# Arsenic in germanium: how neutral donor-vacancy clusters cap the activation

## Premises and notation

I consider implanted arsenic in germanium, held at an anneal temperature of 873 K until the dopant has reached local equilibrium. A donor D is either an ionised substitutional atom D$^+$ or a member of a neutral cluster D$_m$V, which contains $m$ donors and one vacancy. For arsenic I take $m=3$. I write $C$ for the total density of donor atoms, $n$ for the electron density, and square brackets for the other densities. "Active" means present as D$^+$ at the anneal temperature.

The premises are:

- Donors, electrons and clusters are dilute and ideal, with Boltzmann statistics for the electrons.
- Vacancies are at equilibrium with the crystal.
- Charge neutrality involves D$^+$, electrons and holes. The charge on free vacancies is left out.
- The material is extrinsic, $n\gg n_i$, so that neutrality reads $n=[\mathrm D^+]$.

The cluster reaction is

$$m\,\mathrm D^+ + m\,e^- + \mathrm V^0 \rightleftharpoons \mathrm D_m\mathrm V .$$

At a fixed temperature and pressure the equilibrium density of neutral vacancies does not depend on the Fermi level. I absorb it into the constant $K$:

$$[\mathrm D_m\mathrm V]=K\,[\mathrm D^+]^m n^m = K n^{2m}. \tag{1}$$

Starting from a charged vacancy V$^{j-}$ gives the same law. The reaction then takes up $m-j$ electrons, while $[\mathrm V^{j-}]\propto n^j$, and the product is again proportional to $n^m$.

To give $K$ a readable size I write $K=N_0^{-(2m-1)}$. At $n=N_0$ the cluster density then equals $N_0$ too. For the numbers I use an assumed $N_0$ of 10¹⁹ cm$^{-3}$ and a total arsenic density $C$ of 10²⁰ cm$^{-3}$. Every density computed below is therefore a result of this model.

## First attempt (wrong)

**This attempt contains an error and its result is wrong.**

I want $n$ as a function of $C$. The donors are either active or lost to clusters. Each cluster that forms takes a donor out of the active population, so the density of lost donors is the density of clusters:

$$C = n + K n^{2m}. \tag{2, wrong}$$

At high doping the second term dominates, and I obtain

$$n \to \left(\frac{C}{K}\right)^{1/(2m)}. \tag{3, wrong}$$

For $m=3$ the root of (2) at the chosen $C$ is $n$ = 1.43 × 10¹⁹ cm$^{-3}$. The limiting form (3) gives 1.47 × 10¹⁹ cm$^{-3}$.

## The symptom

I count the arsenic atoms in the state that this attempt predicts. By (1), the cluster density is $Kn^6$, which comes to 8.57 × 10¹⁹ cm$^{-3}$. Each cluster contains three arsenic atoms. Together with the active ones, the crystal would hold

$$n+3Kn^6$$

atoms per volume, which is 2.71 × 10²⁰ cm$^{-3}$. That is 2.71 times the arsenic density I started from. The predicted state contains more arsenic than was put in.

The excess has a simple form. Inserting $Kn^{2m}=C-n$ from (2) into the atom count gives

$$n+mKn^{2m}=C+(m-1)(C-n).$$

The surplus vanishes for $m=1$ and is positive for every $m>1$ as long as clusters are present. This points at the number of donors per cluster.

The slope of a plot of $\ln n$ against $\ln C$ would not have exposed the error at high doping. From (2),

$$\frac{d\ln n}{d\ln C}=\frac{1+Kn^{2m-1}}{1+2mKn^{2m-1}}\to\frac{1}{2m},$$

and the corrected balance below has the same limiting slope. The error sits in the prefactor.

## The faulty line

The faulty line is (2). The mass-action law (1) gives the density of *clusters*, whereas the balance needs the density of *donor atoms* inside them. One cluster D$_m$V removes $m$ donors from the active population, so the lost density is $m[\mathrm D_m\mathrm V]$.

## The mended derivation

Conservation of donor atoms reads

$$C=[\mathrm D^+]+m[\mathrm D_m\mathrm V].$$

With neutrality and (1) this becomes

$$C=n+mKn^{2m}. \tag{4}$$

The right-hand side rises steadily from zero with $n$, so each $C$ has one positive solution.

**High-doping limit.** Equation (4) gives the active fraction

$$\frac nC=\frac{1}{1+mKn^{2m-1}}.$$

As $C$ grows without bound, so does $n$, because a bounded $n$ would keep the right-hand side of (4) bounded. The active fraction therefore tends to zero. Solving (4) for the cluster term gives

$$n=\left(\frac{C}{mK}\right)^{1/(2m)}\left(1-\frac nC\right)^{1/(2m)}.$$

The last factor tends to one, and hence

$$\boxed{\,n\to n_\infty=\left(\frac{C}{mK}\right)^{1/(2m)}\,}\tag{5}$$

The same factor is smaller than one at finite $C$, so $n_\infty$ is an upper bound on $n$. This ceiling still rises with $C$. For $m=3$ it follows $C^{1/6}$, and doubling the arsenic density multiplies it by 1.12.

**Where the limit begins.** Active and clustered atoms are equal in number when $n=mKn^{2m}$, that is, at

$$n_\times=(mK)^{-1/(2m-1)},\qquad C_\times=2n_\times .$$

In the model $C_\times$ is 1.61 × 10¹⁹ cm$^{-3}$. High doping means $C\gg C_\times$.

The active density starts close to the line of full activation, has fallen to half of it at $C_\times$, and then approaches the slowly rising ceiling $n_\infty$ from below. The figure shows the root of (4) against the total arsenic density, with the limiting form (5) and the line $n=C$ for comparison, at fixed $m=3$ and $N_0$ = 10¹⁹ cm$^{-3}$.

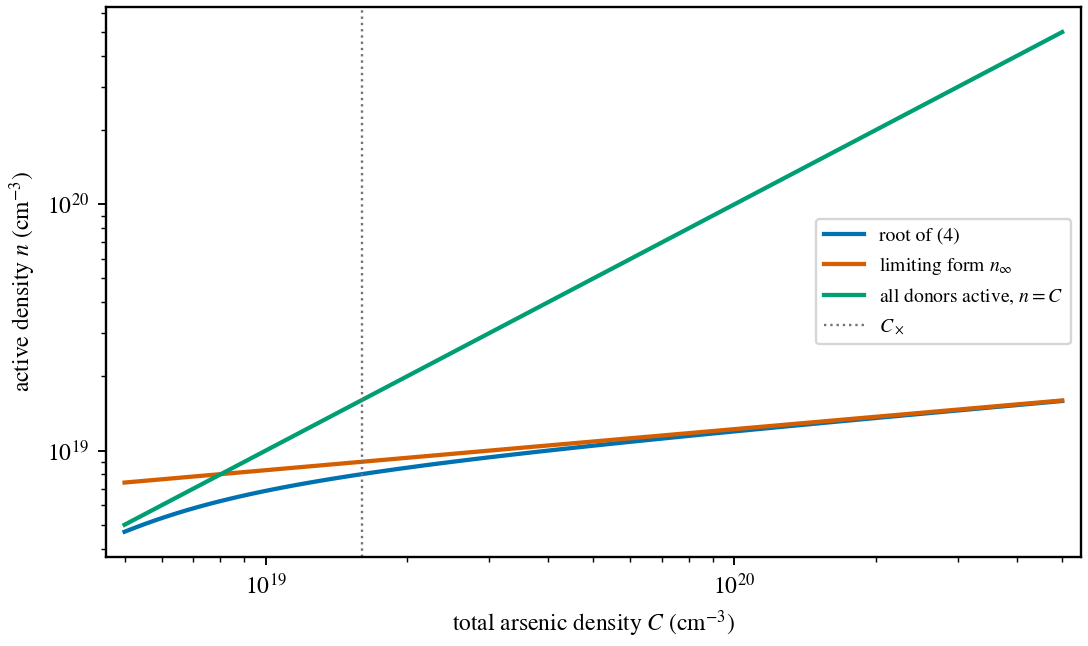

**A check from the free energy.** I want the factor $m$ confirmed without starting from (4) and (1) as ready-made equations. I measure densities in units of $N_0$: $x=n/N_0$ for the active donors, $\gamma=C/N_0$ for all donors, and $q$ for the clusters. The atoms fix $q=(\gamma-x)/m$. Donors and electrons each contribute $x(\ln x-1)$ to the free energy density in units of $N_0k_BT$, and clusters contribute $q(\ln q-1)$. The equilibrium vacancies have zero chemical potential and contribute nothing to the reaction balance. With the chosen $N_0$, the standard terms add up to a multiple of $x+mq=\gamma$, which is constant. What remains is

$$g(x)=2x(\ln x-1)+q(\ln q-1),\qquad q=\frac{\gamma-x}{m}.$$

Its derivative is

$$g'(x)=2\ln x-\frac1m\ln q .$$

Setting this to zero gives $q=x^{2m}$, hence $\gamma=x+mx^{2m}$, which is (4) in scaled form. The second derivative $2/x+1/(m^2q)$ is positive, so the stationary point is the minimum. Minimising $g$ numerically for $m=3$ reproduces the root of (4).

**The value in the setting.** The root of (4) is $n$ = 1.20 × 10¹⁹ cm$^{-3}$, so 12.0 % of the arsenic is active. The limiting form (5) gives 1.22 × 10¹⁹ cm$^{-3}$, which is 2.1 % higher.

**The extrinsic premise.** With holes kept, neutrality is $[\mathrm D^+]=n-n_i^2/n$. Then $[\mathrm D^+]n=n^2-n_i^2$, and the balance becomes

$$C=n-\frac{n_i^2}{n}+mK\left(n^2-n_i^2\right)^m .$$

For $n_i\ll n$ it returns to (4). With an assumed $n_i$ of 2 × 10¹⁸ cm$^{-3}$ at the anneal temperature, the electron density is 1.21 × 10¹⁹ cm$^{-3}$ and the active donor density is 1.18 × 10¹⁹ cm$^{-3}$. These lie on either side of the extrinsic result. The comparisons below use (4).

## The size of the error

Call the root of the wrong balance $n_w$ and that of the correct one $n$. At $n_w$ the right-hand side of (4) exceeds $C$ for $m>1$, so $n_w>n$. It follows that

$$Kn_w^{2m}=C-n_w<C-n=mKn^{2m},$$

and therefore

$$1<\frac{n_w}{n}<m^{1/(2m)} .$$

The upper bound is also the ratio of the two limiting forms (3) and (5). For $m=3$ it is $3^{1/6}$ = 1.201. At the chosen $C$ the ratio is 1.196, so the slip overstates the active density by 19.6 %.

I repeat the comparison at a lower and a higher arsenic density with the same $K$:

| $C$ (cm$^{-3}$) | wrong $n_w$ (cm$^{-3}$) | correct $n$ (cm$^{-3}$) | $n_w/n$ | atoms counted at $n_w$, divided by $C$ |
|---|---|---|---|---|
| 2 × 10¹⁹ | 1.00 × 10¹⁹ | 8.52 × 10¹⁸ | 1.174 | 2 |
| 10²⁰ | 1.43 × 10¹⁹ | 1.20 × 10¹⁹ | 1.196 | 2.71 |
| 5 × 10²⁰ | 1.91 × 10¹⁹ | 1.59 × 10¹⁹ | 1.200 | 2.92 |

Over these three rows the ratio rises towards its bound. The sixth root compresses the error in $n$, while the atom count in the last column shows it more strongly.

The compression disappears when I use the balance in the other direction, and two cases matter for my notes.

**Planning a doping level.** Suppose I want $n$ = 1.5 × 10¹⁹ cm$^{-3}$. The wrong balance asks for $C$ = 1.29 × 10²⁰ cm$^{-3}$, the correct one for 3.57 × 10²⁰ cm$^{-3}$. The required arsenic density is thus understated by a factor of 2.77. If I implanted the smaller amount, the model would deliver 1.25 × 10¹⁹ cm$^{-3}$ of electrons.

**Extracting the cluster constant.** Suppose $C$ and $n$ are known and I solve for $K$. The wrong balance returns

$$K_w=\frac{C-n}{n^{2m}}=mK,$$

at every doping level. The standard free energy released by the cluster reaction enters as $K\propto e^{G_b/k_BT}$, so the slip raises the extracted $G_b$ by $k_BT\ln m$. For $m=3$ at 873 K this is 82.6 meV per cluster.

Before I take a limit of any cluster balance, I now put the solution back into the sum of atoms, with each species weighted by the number of donors it contains. For (4) that sum returns $C$.